# Polarisation fields at stacking faults in GaN wires: predicting the response

**Question.** A wurtzite GaN wire contains I1 stacking faults at regular spacing. One condition is then changed: the fault type, the spacing, the way a zinc-blende bilayer is added, the voltage, the thickness of an isolated segment, or the free charge at its interfaces. In which direction do the fields and the potential drop move, and by how much?

Each change below is first reasoned out and then calculated.

## Model and conventions

**Axis and layers.** The $z$ axis runs along the wire and along the polar axis of wurtzite (WZ). The layers are planar and laterally uniform, so all fields point along $z$. A bilayer has thickness $d$, with an assumed value of 0.26 nm in both phases.

**Faults as zinc-blende layers.** Letters A, B, C label the lateral positions of successive bilayers. A fault is modelled as a zinc-blende (ZB) layer of $n$ bilayers, where $n$ is the length of the longest run in the cyclic order A→B→C→A:

| Fault | Sequence | Longest run | $n$ |
|---|---|---|---|
| I1 | …ABABCBCB… | ABC | 3 |
| I2 | …ABABCACA… | ABCA | 4 |
| E | …ABABCABAB… | ABCAB | 5 |

The wurtzite spacer between neighbouring faults has $w$ bilayers. Hence $L_{ZB}=nd$ and $L_{WZ}=wd$.

**Polarisation.** $P$ is the zero-field polarisation of wurtzite minus that of zinc blende, along $+z$. Zinc blende is the reference and has the value zero. The calculation uses an assumed $P$ of 0.02 C/m², so the fields and energies below are those of the model. Formulas with signs are written for $P>0$. Reversing $P$ at zero voltage reverses both fields and leaves their magnitudes unchanged.

**Permittivity.** Both phases respond linearly with the same $\varepsilon=\varepsilon_r\varepsilon_0$. For wurtzite GaN along the polar axis, $\varepsilon_r$ is 10.4 at 300 K (compiled value, Ioffe Institute). The same value is assumed for zinc blende.

**Charge and voltage.** There is no free charge, and the net voltage over one period is zero, unless a change below says otherwise.

**Starting point.** The wire has I1 faults, $n=3$, with $w$ equal to 37. The period is then 40 bilayers, or 10.4 nm.

## The result to reason with

Without free charge at the interfaces, $D=\varepsilon F+P$ is continuous. Together with zero net voltage this gives

$$
\varepsilon F_{ZB}=\varepsilon F_{WZ}+P,\qquad
F_{ZB}L_{ZB}+F_{WZ}L_{WZ}=0 .
$$

The solution is

$$
F_{ZB}=\frac{P}{\varepsilon}\,\frac{L_{WZ}}{L_{WZ}+L_{ZB}},\qquad
F_{WZ}=-\frac{P}{\varepsilon}\,\frac{L_{ZB}}{L_{WZ}+L_{ZB}} .
$$

Three readings of it do most of the work.

1. **The zinc-blende field measures the mean polarisation.** The average of $P$ over one period is $\bar P=P\,L_{WZ}/(L_{WZ}+L_{ZB})$, so $F_{ZB}=\bar P/\varepsilon$. Anything that dilutes the polar material weakens this field.
2. **The difference is fixed.** Subtracting the two fields gives $F_{ZB}-F_{WZ}=P/\varepsilon$, whatever the thicknesses.
3. **An isolated layer has the full field.** For $L_{WZ}/L_{ZB}\to\infty$, $F_{ZB}\to F_0=P/\varepsilon$ and $F_{WZ}\to0$. Here $F_0$ is 0.217 V/nm.

The potential-energy drop of one electron charge across the zinc-blende layer is

$$
U=e|F_{ZB}|L_{ZB}=U_1\,\frac{nw}{n+w}=\frac{U_1}{1/n+1/w},\qquad
U_1=\frac{e|P|d}{\varepsilon}.
$$

The energy $U_1$ is the drop per bilayer in an isolated layer, 56.5 meV. At the starting point $U$ is 157 meV.

$U$ is an electrostatic energy. It becomes a statement about emission once the positions and localisation energies of the carriers are specified, which is done in change 5.

## Change 1: replace every I1 fault by I2, then by E

*The wurtzite spacer keeps its thickness.*

**Reasoning.** Each replacement adds a non-polar bilayer to the period. The mean polarisation is diluted, so $F_{ZB}$ falls. The difference $F_{ZB}-F_{WZ}$ is fixed, so $|F_{WZ}|$ rises by the same amount. In the drop, $1/n$ decreases while $1/w$ stays, so $U$ rises.

The rise per bilayer must be smaller than $U_1$: the new bilayer adds thickness, but the field in the whole zinc-blende layer has weakened.

**Calculation.** Subtracting $U(n)$ from $U(n+1)$ at fixed $w$ gives

$$
\Delta U=U_1\,\frac{w^2}{(n+w)(n+w+1)} .
$$

| Fault | $F_{ZB}$ (V/nm) | $\lvert F_{WZ}\rvert$ (V/nm) | $U$ (meV) | $U$ if isolated (meV) |
|---|---|---|---|---|
| I1 | 0.201 | 0.0163 | 157 | 169 |
| I2 | 0.196 | 0.0212 | 204 | 226 |
| E | 0.191 | 0.0259 | 249 | 282 |

The first replacement raises the drop by 47.1 meV and the second by 44.9 meV. Both are below $U_1$.

The counting of bilayers is a convention. If one counts the bilayers whose two neighbours carry different letters, the three faults have $n=1,2,3$. For isolated faults every drop then decreases by $2U_1$, while the step from one fault type to the next remains $U_1$.

## Change 2: bring the I1 faults closer together

*The spacer shrinks from 37 to 9 bilayers. The fault type stays the same.*

**Reasoning.** Less polar material per period means a smaller mean polarisation, so $F_{ZB}$ falls. The thickness of the fault has not changed, so its drop falls in the same proportion. The wurtzite must balance that drop over a shorter distance. The fixed difference of the fields settles the sign: $|F_{WZ}|$ rises.

Compare this with change 1. In both cases $F_{ZB}$ falls and $|F_{WZ}|$ rises, but the drop moves in opposite directions. The field alone therefore does not tell you the sign of the change in $U$.

**Calculation.** With $n=3$,

- $F_{ZB}$ goes from 0.201 to 0.163 V/nm;
- $|F_{WZ}|$ goes from 0.0163 to 0.0543 V/nm, a factor of 3.33;
- $U$ goes from 157 to 127 meV.

## Change 3: convert a bilayer instead of adding one

*I1 becomes I2 at a fixed period: $n$ rises by one and $w$ falls by one.*

**Reasoning.** Two effects compete. The zinc-blende layer becomes thicker, which raises the drop. The mean polarisation falls, which lowers it. With few zinc-blende bilayers the added thickness wins. With mostly zinc blende, the loss of polar material wins. The drop therefore has a maximum, and the sign of the response depends on where you start.

For I1 → I2 the drop should rise, but by less than in change 1, because a polar bilayer has now been removed as well.

**Calculation.** Let $N=n+w$ be the fixed number of bilayers per period. Then $U=U_1n(N-n)/N$, and one conversion gives

$$
\Delta U=U_1\,\frac{N-2n-1}{N}.
$$

For $n$ treated as continuous, the maximum lies at $n=N/2$, where both phases are equally thick.

- From I1 to I2 the drop rises by 46.6 meV, compared with 47.1 meV at fixed spacer.
- In a stack of the same period with 25 zinc-blende bilayers, one conversion changes the drop by −15.5 meV. The sign has reversed.

So "one more zinc-blende bilayer" is an incomplete instruction. You also have to say what is held fixed.

Does another zinc-blende bilayer always raise the drop? The plot shows $U$ against $n$, treated as continuous, with either the spacer fixed at 37 bilayers or the period fixed at 40 bilayers. The two curves cross at the I1 starting point, $n=3$; beyond it the drop keeps rising at fixed spacer, but at fixed period it peaks at $n=N/2$ and then falls.

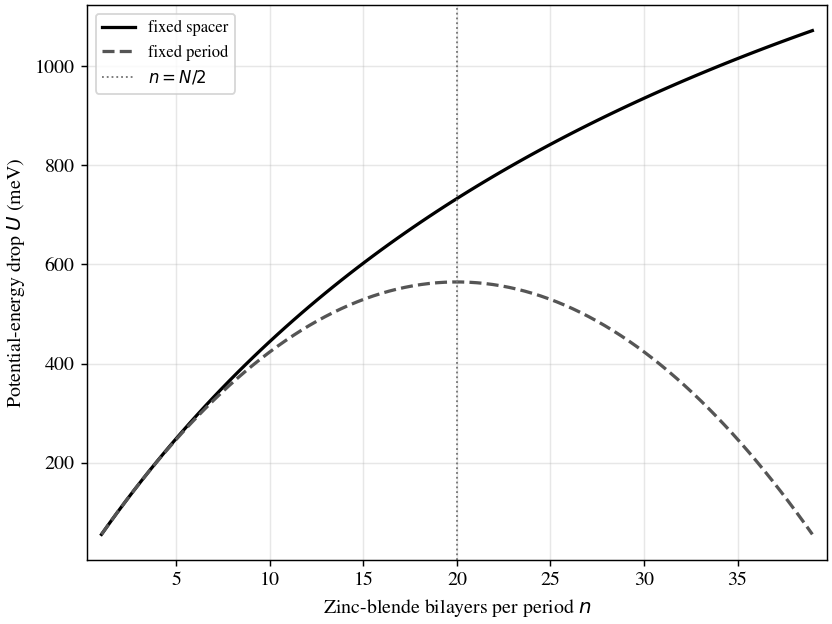

## Change 4: apply a voltage

*Each period of the starting stack now carries a voltage $V$ of 0.05 V, counted positive when it adds a field along $+z$.*

**Reasoning.** The jump condition at the interfaces does not contain $V$, so the difference $F_{ZB}-F_{WZ}$ stays at $P/\varepsilon$. Both fields must shift by the same amount. The zinc-blende field is positive and grows. The wurtzite field is negative and moves towards zero. The drop across the fault rises, but by less than $eV$, because the wurtzite takes its share of the voltage.

**Calculation.** The voltage condition becomes $F_{ZB}L_{ZB}+F_{WZ}L_{WZ}=V$, with the solution

$$
F_{ZB}=\frac{V+PL_{WZ}/\varepsilon}{L_{WZ}+L_{ZB}},\qquad
F_{WZ}=\frac{V-PL_{ZB}/\varepsilon}{L_{WZ}+L_{ZB}} .
$$

Both fields shift by 0.00481 V/nm. The drop across each fault rises by $eV\,n/(n+w)$, which is 3.75 meV.

Two special voltages follow from the formulas:

- $V=PL_{ZB}/\varepsilon$, here 0.169 V per period, removes the field from the wurtzite. The fault then has the field of an isolated layer, $P/\varepsilon$.
- $V=-PL_{WZ}/\varepsilon$, here −2.09 V per period, removes the field from the fault. The wurtzite then has the field $-P/\varepsilon$.

A single voltage cannot remove both fields, since their difference is fixed.

## Change 5: thicken an isolated zinc-blende segment

*The segment is 6 nm thick and gains one bilayer. What does its emission do?*

**Reasoning.** In an isolated segment the field is $F_0$, independent of thickness. It points along $+z$, so it pushes the electron to the lower interface and the hole to the upper one. The electron band edges rise by $eF_0L_{ZB}$ from the lower to the upper interface. The transition energy between an electron at the bottom and a hole at the top is lowered by that amount.

If each carrier is held at its own interface, extra thickness in the middle does not change its localisation energy. The emission should then fall by $U_1$ per bilayer, or by $e|P|/\varepsilon$ per unit thickness.

**Calculation.** Assume hard walls for the electron at both interfaces and an electron mass of 0.2 free-electron masses. Assume also that the hole stays at the upper interface with a fixed localisation energy, and leave out the electron–hole attraction. With $s$ the distance from the lower interface, the electron obeys

$$
-\frac{\hbar^2}{2m}\psi''+eF_0s\,\psi=E\psi,\qquad
\ell=\left(\frac{\hbar^2}{2meF_0}\right)^{1/3},\qquad E=eF_0\ell\,\epsilon .
$$

The solutions are Airy functions of $s/\ell-\epsilon$. The two walls, a distance $\lambda=L_{ZB}/\ell$ apart in scaled units, require

$$
\mathrm{Ai}(-\epsilon)\,\mathrm{Bi}(\lambda-\epsilon)-\mathrm{Bi}(-\epsilon)\,\mathrm{Ai}(\lambda-\epsilon)=0 .
$$

The emission energy is $h\nu=C-eF_0L_{ZB}+eF_0\ell\,\epsilon(\lambda)$, where $C$ does not depend on thickness and $\epsilon(\lambda)$ is the lowest root.

Solving for both thicknesses gives a change of −56.5 meV, which agrees with $-U_1$ to better than one part in a thousand. The slope $e|P|/\varepsilon$ is 217 meV/nm.

**Can the same slope be used for I1, I2 and E?** Test the premise first. For a distant upper wall the condition becomes $\mathrm{Ai}(-\epsilon)=0$, and the mean distance of the electron from the lower interface is $\tfrac23\epsilon\ell$. This is 1.49 nm. Even the E layer is thinner, at 1.30 nm, so the electron is not held at one interface.

In this hard-wall model, going from four to five bilayers lowers the localisation energy by more than $U_1$. The emission step between such thin layers is therefore not $U_1$. For the faults, use $U$ as the electrostatic drop and calculate the localisation energies separately.

## Change 6: put free carriers at the interfaces

*The isolated segment of 6 nm receives an electron sheet at its lower interface and a hole sheet at its upper interface, each with areal density $n_s$ of 2 × 10¹² cm⁻².*

**Reasoning.** The polarisation leaves a bound charge $+P$ per area at the lower interface and $-P$ at the upper one. The electrons sit on the positive sheet and the holes on the negative one. They cancel part of the bound charge, so the field and the drop fall.

**Calculation.** At the lower interface $D$ now jumps by the free charge $-en_s$. With $F_{WZ}=0$,

$$
F_{ZB}=\frac{P-en_s}{\varepsilon},\qquad
\Delta U=-\frac{e^2n_sL_{ZB}}{\varepsilon}\quad (en_s\le P).
$$

The drop goes from 1300 to 1090 meV, a change of −209 meV. The field vanishes at $n_s=P/e$, which is 1.25 × 10¹³ cm⁻².

This is the change in the drop. The change in emission also contains the localisation energies, which depend on the field.

## Summary of signs

| Change | $F_{ZB}$ | $\lvert F_{WZ}\rvert$ | $U$ |
|---|---|---|---|
| 1. I1 → I2 → E, fixed spacer | falls | rises | rises |
| 2. I1 faults closer together | falls | rises | falls |
| 3. I1 → I2, fixed period | falls | rises | rises |
| 4. Stated positive voltage | rises | falls | rises |
| 5. Thicker isolated segment | unchanged | zero | rises |
| 6. Free carriers, isolated segment | falls | zero | falls |

